Dear colleague,

Under the premises listed below, the radiative lifetime $\tau_0$ of a dye in solution, such as your perylene in cyclohexane, follows from two steady-state spectra: the absorption band on an absolute scale and the shape of the fluorescence band. The link is the Strickler–Berg relation,

$$\frac1{\tau_0}=\frac{8\pi c\ln10}{N_A}\,n^2\,\frac{g_l}{g_u}\,\langle\tilde\nu^{-3}\rangle^{-1}\int\varepsilon\,d\ln\tilde\nu,\qquad \langle\tilde\nu^{-3}\rangle^{-1}=\frac{\int F\,d\tilde\nu}{\int F\,\tilde\nu^{-3}\,d\tilde\nu}.\tag{1}$$

Here $\varepsilon$ is the decadic molar absorption coefficient, $\tilde\nu$ the vacuum wavenumber, $F$ the fluorescence spectrum in photons per unit wavenumber, $n$ the refractive index of the solvent, and $g_l$ and $g_u$ the degeneracies of the lower and upper electronic levels. I derive (1) first by counting transitions in a quantised field, and then from the response to a classical field combined with thermal equilibrium.

## Conventions and shared premises

The equations are in SI units, with $c$ the speed of light in vacuum, $\epsilon_0$ the vacuum permittivity, $N_A$ the Avogadro constant and $\omega=2\pi c\tilde\nu$. A weak beam that travels a distance $z$ through a solution of molar concentration $c_M$ is attenuated by the factor $10^{-\varepsilon c_Mz}=e^{-N_Ac_M\sigma z}$. The absorption cross-section of one molecule is therefore

$$\sigma=\frac{\ln10}{N_A}\,\varepsilon.\tag{2}$$

Let $\Gamma(\omega)\,d\omega$ be the rate at which an excited molecule spontaneously emits photons into the interval $d\omega$, summed over directions and polarisations. The radiative lifetime is defined by

$$\frac1{\tau_0}=\int\Gamma(\omega)\,d\omega.\tag{3}$$

If a non-radiative channel of rate $k_{nr}$ competes, the decay time is $\tau=(1/\tau_0+k_{nr})^{-1}$ and the quantum yield is $\Phi=\tau/\tau_0$. The quantity for you to compare with (1) is then $\tau/\Phi$.

The spectrum $F$ is proportional to $\Gamma$, and its scale cancels in (1). If you record photons per unit vacuum wavelength, $F_\lambda$, then $F\,|d\tilde\nu|=F_\lambda\,|d\lambda|$ gives $\langle\tilde\nu^{-3}\rangle=\int F_\lambda\lambda^3d\lambda/\int F_\lambda\,d\lambda$. A spectrum of power has to be divided by the photon energy first.

Both derivations use five premises.

**P1. Two Born–Oppenheimer levels.** The lower level $l$ has electronic sublevels $i=1,\dots,g_l$ and the upper level $u$ has sublevels $j=1,\dots,g_u$. The sublevels of a level are equally populated and share one nuclear Hamiltonian, $H_l$ or $H_u$, which includes the electronic energy. Both Hamiltonians act on the same nuclear coordinates $Q$. These include the solvent, and the nuclear levels are dense enough for the spectra to be treated as continuous.

**P2. Condon dipole.** The electronic transition dipoles $\boldsymbol\mu_{ji}$ do not depend on $Q$. Their total strength is $D=\sum_{i,j}|\boldsymbol\mu_{ji}|^2$.

**P3. Simple medium.** The solvent is a homogeneous, isotropic, transparent and non-magnetic dielectric with the same index $n$ across both bands. The field acting on the molecule is $f$ times the macroscopic field $\mathbf E$, with $f$ a real constant.

**P4. Weak coupling.** The molecules are independent and randomly oriented. They couple to light through $-f\boldsymbol\mu\cdot\mathbf E$, where $\boldsymbol\mu$ is the part of the dipole operator that connects $l$ and $u$, and rates are taken to second order in this coupling. Since $\cos^2\theta$ averages to $1/3$ over a sphere, $\sum_{i,j}|\boldsymbol\mu_{ji}\cdot\mathbf e|^2$ averages to $D/3$ for any unit polarisation vector $\mathbf e$.

**P5. Complete bands.** The integrals cover the whole of the absorption and emission bands of this pair of levels and no other transition. Both bands lie at positive frequency: any weight of transitions in which the state in $u$ lies below the state in $l$ is dropped.

Each derivation will arrive at the identity

$$\int\frac{\Gamma(\omega)}{\omega^3}\,d\omega=\frac{n^2}{\pi^2c^2}\,\frac{g_l}{g_u}\int\frac{\sigma(\omega)}{\omega}\,d\omega.\tag{4}$$

This identity is equivalent to (1). By (3), its left side equals $\langle\omega^{-3}\rangle/\tau_0$, where the average is taken over the photon spectrum. Now $\langle\omega^{-3}\rangle^{-1}=(2\pi c)^3\langle\tilde\nu^{-3}\rangle^{-1}$, $d\omega/\omega=d\ln\tilde\nu$ and $(2\pi c)^3/\pi^2c^2=8\pi c$. Inserting (2) then gives (1).

With $\varepsilon$ in L mol⁻¹ cm⁻¹, $\tilde\nu$ in cm⁻¹ and $1/\tau_0$ in s⁻¹, the prefactor $8\pi c\ln10/N_A$ takes the numerical value 2.881 × 10⁻⁹.

## First derivation: golden rule and completeness

### The field in the solvent

Enclose the medium in a periodic box of volume $V$. Its modes are plane waves with $\omega=ck/n$ and two transverse polarisations. At the molecule, one mode contributes the field operator $\mathcal E\,\mathbf e\,(\hat a+\hat a^\dagger)$, where $\hat a$ destroys a photon and the phase of the wave has been absorbed into it.

In a state of $N$ photons the mean square field is $\mathcal E^2(2N+1)$. The electric and magnetic energies are equal, so the mode holds the energy $\epsilon_0n^2V\mathcal E^2(2N+1)$. Equating this to $\hbar\omega(N+\tfrac12)$ fixes the amplitude:

$$\mathcal E^2=\frac{\hbar\omega}{2\epsilon_0n^2V}.\tag{5}$$

The number of modes per unit volume with wave number below $k$ is $2\cdot\tfrac43\pi k^3/(2\pi)^3$. Putting $k=n\omega/c$ and differentiating gives the density of modes per unit volume and angular frequency,

$$\rho(\omega)=\frac{n^3\omega^2}{\pi^2c^3}.\tag{6}$$

### Absorption

Let $|v\rangle$ and $|w\rangle$ be the eigenstates of $H_l$ and $H_u$, with energies $E_v$ and $E_w$, and write $\omega_{wv}=(E_w-E_v)/\hbar$. The absorbing molecules occupy the states $|v\rangle$ with probabilities $p_v$, and the emitting molecules occupy the states $|w\rangle$ with probabilities $p'_w$. Each set is constant in time and sums to one, and is otherwise arbitrary.

By P1 and P2, the matrix element for absorbing one of the $N$ photons factorises into an electronic part and a nuclear overlap:

$$M=-f\,\mathcal E\sqrt N\,(\boldsymbol\mu_{ji}\cdot\mathbf e)\,\langle w|v\rangle.$$

Fermi's golden rule assigns this transition the rate $(2\pi/\hbar^2)|M|^2\delta(\omega-\omega_{wv})$. I sum over the final labels $j$ and $w$, and average over the initial labels $i$ and $v$ and over orientation. The electronic part becomes $D/3g_l$, and with (5) the rate is

$$R_a=\frac{\pi f^2D\,\omega N}{3\hbar\epsilon_0n^2Vg_l}\,L_a(\omega),\qquad L_a(\omega)=\sum_{v,w}p_v\,|\langle w|v\rangle|^2\,\delta(\omega-\omega_{wv}).$$

The photons move at the speed $c/n$, so their flux is $Nc/nV$. The cross-section is the rate divided by the flux:

$$\sigma(\omega)=K\,\omega\,L_a(\omega),\qquad K=\frac{\pi f^2D}{3\hbar\epsilon_0nc\,g_l}.\tag{7}$$

### Spontaneous emission

For emission into an empty mode, $\hat a^\dagger$ supplies the factor $1$ in place of $\sqrt N$. The average now runs over $j$ and $w$ and the sum over $i$ and $v$, so the electronic part is $D/3g_u$. The rate into one mode is

$$R_e=\frac{\pi f^2D\,\omega}{3\hbar\epsilon_0n^2Vg_u}\,L_e(\omega),\qquad L_e(\omega)=\sum_{v,w}p'_w\,|\langle v|w\rangle|^2\,\delta(\omega-\omega_{wv}).$$

The interval $d\omega$ contains $V\rho(\omega)\,d\omega$ modes. With (6),

$$\Gamma(\omega)=B\,\omega^3L_e(\omega),\qquad B=\frac{f^2nD}{3\pi\hbar\epsilon_0c^3g_u}.\tag{8}$$

### Removing the overlaps

The eigenstates of $H_u$ form a complete set in the space of nuclear wavefunctions, and so do those of $H_l$. Hence

$$\sum_w|\langle w|v\rangle|^2=\langle v|v\rangle=1,\qquad\sum_v|\langle v|w\rangle|^2=\langle w|w\rangle=1.$$

Because the populations sum to one, $L_a$ and $L_e$ each have unit area, and by P5 this area lies within the bands. Dividing (7) by $\omega$ and (8) by $\omega^3$ before integrating therefore removes the nuclear wavefunctions altogether:

$$\int\frac{\sigma}{\omega}\,d\omega=K,\qquad\int\frac{\Gamma}{\omega^3}\,d\omega=B.\tag{9}$$

This is the reason for the two weights in (1), $d\ln\tilde\nu$ in absorption and $\tilde\nu^{-3}$ in emission. In the ratio of the two constants, the dipole strength, the local-field factor, $\hbar$ and $\epsilon_0$ cancel:

$$\frac BK=\frac{n^2}{\pi^2c^2}\,\frac{g_l}{g_u}.$$

Together with (9) this is (4), and the first derivation is complete. The factor $n^2$ arises because, at fixed $fD^{1/2}$, emission scales as $n$ and absorption as $1/n$.

## Second derivation: linear response and thermal equilibrium

This route takes no result from the first. The molecule is driven by a classical field, traces replace the sums over eigenstates, and spontaneous emission is obtained from thermodynamics.

The added premise is that, within each electronic level, the nuclei are in equilibrium at the temperature $T$ of the solvent. With $\beta=1/k_BT$, the nuclear partition functions are $Z_l=\mathrm{Tr}\,e^{-\beta H_l}$ and $Z_u=\mathrm{Tr}\,e^{-\beta H_u}$. The traces run over the nuclear space and are taken to be finite.

### Absorption and gain

A macroscopic field $E_0\mathbf e\cos\omega t$ induces along $\mathbf e$ the dipole $fE_0(\alpha'\cos\omega t+\alpha''\sin\omega t)$, where $\alpha'+i\alpha''$ is the polarisability. The local field does work on this dipole at the mean rate $\tfrac12\omega\alpha''f^2E_0^2$. The intensity of the wave is $\tfrac12n\epsilon_0cE_0^2$, so the cross-section for removing energy from it is $f^2\omega\alpha''/n\epsilon_0c$.

For a stationary state and a weak field, Kubo's formula gives

$$\alpha''(\omega)=\frac1{2\hbar}\int_{-\infty}^{\infty}e^{i\omega t}\,\langle\mu_e(t)\mu_e(0)-\mu_e(0)\mu_e(t)\rangle\,dt,\tag{10}$$

where $\mu_e=\boldsymbol\mu\cdot\mathbf e$ evolves in the absence of the field.

Take a molecule in level $l$. The first dipole operator to act transfers it to $u$, where the nuclei evolve under $H_u$, and the second brings it back. By P2 the dipoles come out of the nuclear trace, and by P4 they give $D/3g_l$. Thus $\langle\mu_e(t)\mu_e(0)\rangle=(D/3g_l)\,C_l(t)$, and likewise $(D/3g_u)\,C_u(t)$ for a molecule in $u$, with

$$C_l(t)=\frac{\mathrm{Tr}\left[e^{-\beta H_l}e^{iH_lt/\hbar}e^{-iH_ut/\hbar}\right]}{Z_l},\qquad C_u(t)=\frac{\mathrm{Tr}\left[e^{-\beta H_u}e^{iH_ut/\hbar}e^{-iH_lt/\hbar}\right]}{Z_u}.\tag{11}$$

Both functions equal one at $t=0$. I define their spectra with opposite signs in the exponent, so that by P5 both spectra lie at positive frequency:

$$C_l(t)=\int J_l(\omega)\,e^{-i\omega t}\,d\omega,\qquad C_u(t)=\int J_u(\omega)\,e^{i\omega t}\,d\omega.\tag{12}$$

By stationarity, the second term in (10) is the first with $t$ replaced by $-t$. For level $l$, (10) therefore gives $\alpha''=(\pi D/3\hbar g_l)[J_l(\omega)-J_l(-\omega)]$. For level $u$ it gives $\alpha''=(\pi D/3\hbar g_u)[J_u(-\omega)-J_u(\omega)]$.

At $\omega>0$ the terms with argument $-\omega$ vanish. A molecule in $l$ thus absorbs with a cross-section $\sigma$, while a molecule in $u$ has negative $\alpha''$ and amplifies the wave with a cross-section $\sigma_s$:

$$\sigma=\frac{\kappa}{g_l}\,\omega J_l(\omega),\qquad\sigma_s=\frac{\kappa}{g_u}\,\omega J_u(\omega),\qquad\kappa=\frac{\pi f^2D}{3\hbar\epsilon_0nc}.\tag{13}$$

### A shift to imaginary time

The trace defining $C_l$ can be continued to $-\beta\hbar\le\mathrm{Im}\,t\le0$, because in that strip neither Hamiltonian appears in a growing exponential. Replace $t$ by $-t-i\beta\hbar$. The factor $e^{-\beta H_l}$ is then cancelled and a factor $e^{-\beta H_u}$ appears:

$$Z_l\,C_l(-t-i\beta\hbar)=\mathrm{Tr}\left[e^{-iH_lt/\hbar}e^{iH_ut/\hbar}e^{-\beta H_u}\right]=Z_u\,C_u(t).\tag{14}$$

The last step uses the cyclic property of the trace. Inserting (12) on both sides and comparing the coefficients of $e^{i\omega t}$ gives

$$Z_u\,J_u(\omega)=Z_l\,e^{-\beta\hbar\omega}J_l(\omega).\tag{15}$$

### Balance with black-body radiation

Now let the solution come to full equilibrium with radiation at the temperature $T$. The number densities of molecules in the two levels then obey

$$\frac{N_u}{N_l}=\frac{g_uZ_u}{g_lZ_l}.\tag{16}$$

Equations (13), (15) and (16) combine to $N_u\sigma_s=N_l\sigma e^{-\beta\hbar\omega}$. The net absorption coefficient, which is absorption less stimulated emission, is therefore $N_l\sigma(1-e^{-\beta\hbar\omega})$.

Planck's law for a transparent medium of constant index $n$ gives the photon flux per unit angular frequency, summed over directions and polarisations, as

$$\phi(\omega)=\frac{n^2\omega^2}{\pi^2c^2}\,\frac1{e^{\beta\hbar\omega}-1}.$$

By Kirchhoff's law, spontaneous emission in equilibrium makes up the net absorption in each frequency interval: $N_u\Gamma=N_l\sigma(1-e^{-\beta\hbar\omega})\phi$. Since $(1-e^{-x})/(e^x-1)=e^{-x}$, this and (16) yield

$$\Gamma(\omega)=\frac{n^2\omega^2}{\pi^2c^2}\,\frac{g_lZ_l}{g_uZ_u}\,e^{-\beta\hbar\omega}\,\sigma(\omega).\tag{17}$$

I take the spontaneous rate to depend on the state of the molecule and not on the radiation present. Then (17) also describes your fluorescence experiment, provided that the nuclei reach equilibrium in $u$ before the molecule emits.

### Removing the partition functions

Divide (17) by $\omega^3$ and integrate:

$$\int\frac{\Gamma}{\omega^3}\,d\omega=\frac{n^2}{\pi^2c^2}\,\frac{g_l}{g_u}\left[\frac{Z_l}{Z_u}\int e^{-\beta\hbar\omega}\,\frac{\sigma}{\omega}\,d\omega\right].$$

By (13) and (15), the bracket equals $(\kappa/g_l)\int J_u\,d\omega=(\kappa/g_l)\,C_u(0)$. The absorption integral without the Boltzmann factor is $\int\sigma\,d\omega/\omega=(\kappa/g_l)\,C_l(0)$. Since $C_u(0)=C_l(0)=1$, the two are equal. The temperature and the partition functions drop out, and we have (4) again.

## What each route assumes

**Both routes** rest on P1 to P5. Neither assumes harmonic potentials, equal vibrational frequencies in the two levels, a small Stokes shift or mirror symmetry between the bands, because $H_l$ and $H_u$ were left arbitrary.

**The first route** assumes the quantised field, with the amplitude (5) and the mode density (6), and the golden rule. It needs no temperature. Equation (1) therefore holds for any stationary populations $p_v$ and $p'_w$, thermal or not, provided that $F$ and $\tau_0$ refer to the same emitting population.

**The second route** assumes Kubo's formula, the laws of Planck and Kirchhoff, a spontaneous rate independent of the radiation present, and nuclear equilibrium at one temperature in both levels. It needs no matrix element of a quantised field: the quantum nature of light enters through Planck's law, which also supplies the factor $n^2$.

The stronger thermal premise gives a stronger result, since (17) relates the spectra at each frequency. Wherever both are non-zero,

$$\ln\frac{F(\tilde\nu)}{\tilde\nu^2\,\varepsilon(\tilde\nu)}=\text{constant}-\frac{hc\tilde\nu}{k_BT}.\tag{18}$$

You can test this straight line where your two bands overlap. If the recorded $F$ and $\varepsilon$ are proportional to $\Gamma$ and $\sigma$ there, a departure from it shows that a premise of the second route fails. Such a departure does not by itself contradict (1), which the first route obtains without thermal populations.

**The Condon premise** does the same work in both routes, as dropping it shows. Let $D(Q)=\sum_{i,j}|\boldsymbol\mu_{ji}(Q)|^2$. In the first route the completeness sum becomes

$$\sum_w\sum_{i,j}|\langle w|\boldsymbol\mu_{ji}(Q)|v\rangle|^2=\langle v|D(Q)|v\rangle,$$

and similarly for emission. In (9), $K$ then contains the mean $\langle D\rangle_l$ over the geometries of the absorbing molecules, and $B$ contains the mean $\langle D\rangle_u$ over those of the emitting molecules.

In the second route the dipoles stay inside the traces (11). The cyclic property still gives (14), so (17) and (18) survive, and a straight line in (18) is no test of P2. What changes is the pair of values at $t=0$, which now stand in the ratio $\langle D\rangle_u/\langle D\rangle_l$. Writing $1/\tau_{SB}$ for the right side of (1), both routes give

$$\frac1{\tau_0}=\frac{\langle D\rangle_u}{\langle D\rangle_l}\,\frac1{\tau_{SB}}.\tag{19}$$

The ratio tends to one as the varying part of the dipole becomes small against its constant part, in the mean square over both sets of geometries. 

## A model dye in a model solvent

Every parameter of this example is assumed, and its results belong to the model, not to perylene or cyclohexane. I take non-degenerate levels, a transition dipole of 5 D, an index $n$ of 1.4 and a local-field factor $f$ of 1. The minima of the two levels are separated by the wavenumber $\tilde\nu_0$, set to 23000 cm⁻¹. At a temperature of 300 K, the thermal wavenumber $\tilde\nu_T=k_BT/hc$ is 208.5 cm⁻¹.

The dye has one harmonic vibration, whose wavenumber $\tilde\nu_v$ is assumed to be 1400 cm⁻¹ in both levels. In a dimensionless coordinate $q$, its potential is $\tfrac12hc\tilde\nu_vq^2$ in $l$ and $\tfrac12hc\tilde\nu_v(q-d)^2$ in $u$. The Huang–Rhys factor $S=d^2/2$ is assumed to be 0.6. The thermal Franck–Condon weights of a displaced oscillator, for a net gain of $m$ quanta, are

$$W_m=e^{-S(2\bar m+1)}\,e^{m\tilde\nu_v/2\tilde\nu_T}\,I_m\!\left(2S\sqrt{\bar m(\bar m+1)}\right),\qquad\bar m=\frac1{e^{\tilde\nu_v/\tilde\nu_T}-1},$$

where $I_m$ is the modified Bessel function. This is the distribution of the difference of two Poisson variables with means $S(\bar m+1)$ and $S\bar m$. Its mean, variance and third cumulant are therefore $S$, $S(2\bar m+1)$ and $S$.

The solvent has one classical coordinate $x$, frozen during a transition, with energy $hc\tilde\nu_rx^2$ in $l$ and $hc\tilde\nu_r(x-1)^2$ in $u$. The reorganisation wavenumber $\tilde\nu_r$ is assumed to be 300 cm⁻¹. This coordinate adds $\tilde\nu_r(1-2x)$ to the transition wavenumber. In equilibrium the addition is Gaussian, with variance $2\tilde\nu_r\tilde\nu_T$ and mean $+\tilde\nu_r$ in $l$ or $-\tilde\nu_r$ in $u$.

With $G$ the centred Gaussian of that variance and unit area, the line shapes per unit wavenumber are

$$L_{a,e}(\tilde\nu)=\sum_mW_m\,G(\tilde\nu-\tilde\nu_0\mp\tilde\nu_r\mp m\tilde\nu_v),$$

with the upper signs for absorption. They give $\sigma=K\tilde\nu L_a$ and $F\propto\tilde\nu^3L_e$. In the numerical integrals I keep $|m|\le8$ and the range $\tilde\nu_0\pm10\tilde\nu_v$. The lifetime can now be found in three ways.

**From the dipole.** Equations (3) and (8) give $1/\tau_0=B(2\pi c)^3\int\tilde\nu^3L_e\,d\tilde\nu$. Cumulants of independent variables add, so $L_e$ has the mean $\tilde\nu_e=\tilde\nu_0-\tilde\nu_r-S\tilde\nu_v$, the variance $s^2=S(2\bar m+1)\tilde\nu_v^2+2\tilde\nu_r\tilde\nu_T$ and the third cumulant $-S\tilde\nu_v^3$. Hence

$$\frac1{\tau_0}=B\,(2\pi c)^3\left(\tilde\nu_e^3+3\tilde\nu_es^2-S\tilde\nu_v^3\right).\tag{20}$$

**From the two spectra.** Numerical integration gives 1944 L mol⁻¹ cm⁻¹ for $\int\varepsilon\,d\ln\tilde\nu$ and 1.053 × 10¹³ cm⁻³ for $\langle\tilde\nu^{-3}\rangle^{-1}$. These go into (1).

The mirror symmetry of the model's line shapes $L_a$ and $L_e$ about $\tilde\nu_0$ is lost in the spectra $\sigma$ and $F$, as the plot shows for $S$ = 0.6 and $T$ = 300 K, with every curve scaled to unit area. The factor $\tilde\nu$ in absorption and, more strongly, the factor $\tilde\nu^3$ in fluorescence shift weight towards higher wavenumbers. The two weights in (1) undo exactly these factors.

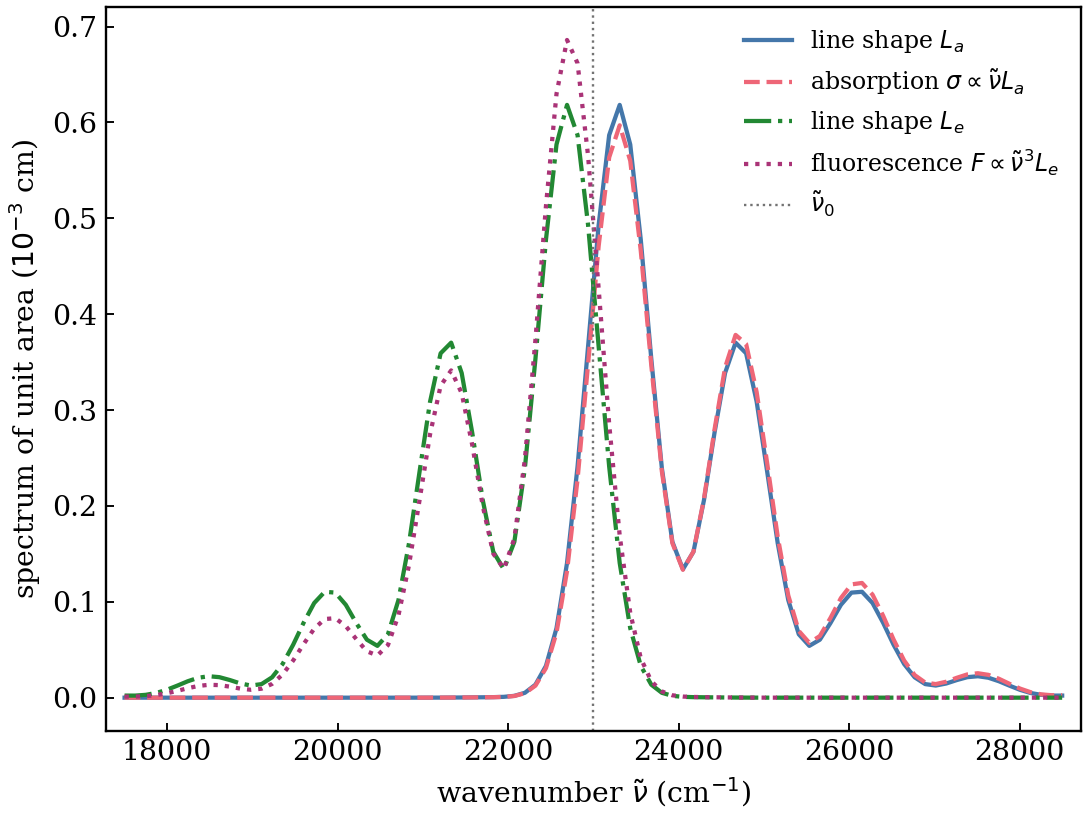

**From absorption and temperature.** The curvatures are equal in the two levels, so $Z_u/Z_l=e^{-\tilde\nu_0/\tilde\nu_T}$. Integrating (17) gives

$$\frac1{\tau_0}=8\pi c\,n^2\int\tilde\nu^2\,\sigma\,e^{-(\tilde\nu-\tilde\nu_0)/\tilde\nu_T}\,d\tilde\nu.\tag{21}$$

The three results agree:

| Source | Equation | $\tau_0$ (ns) |
|---|---|---|
| Dipole and cumulants | (20) | 8.652 |
| Absorption and fluorescence spectra | (1) | 8.652 |
| Absorption and temperature | (21) | 8.652 |

The average over the fluorescence band matters here. Replacing $\langle\tilde\nu^{-3}\rangle^{-1}$ by $\tilde\nu_0^3$ would overestimate the model's rate by a factor of 1.16.

Finally, let the dipole vary as $\boldsymbol\mu_0(1+\eta q)$. The thermal distribution of $q$ has variance $\bar m+\tfrac12$ in both levels, with mean $0$ in $l$ and $d$ in $u$. Taking $d>0$, the factor in (19) is

$$\frac{\langle D\rangle_u}{\langle D\rangle_l}=\frac{(1+\eta d)^2+\eta^2(\bar m+\tfrac12)}{1+\eta^2(\bar m+\tfrac12)}=1+2\eta d+O(\eta^2).$$

For an assumed slope $\eta$ of 0.1 the factor is 1.23, and for the opposite slope it is 0.794. In this model, (1) thus underestimates the radiative rate when the dipole grows towards the excited-state geometry and overestimates it when the dipole shrinks, while the spectra obey (18) in both cases.

With best regards.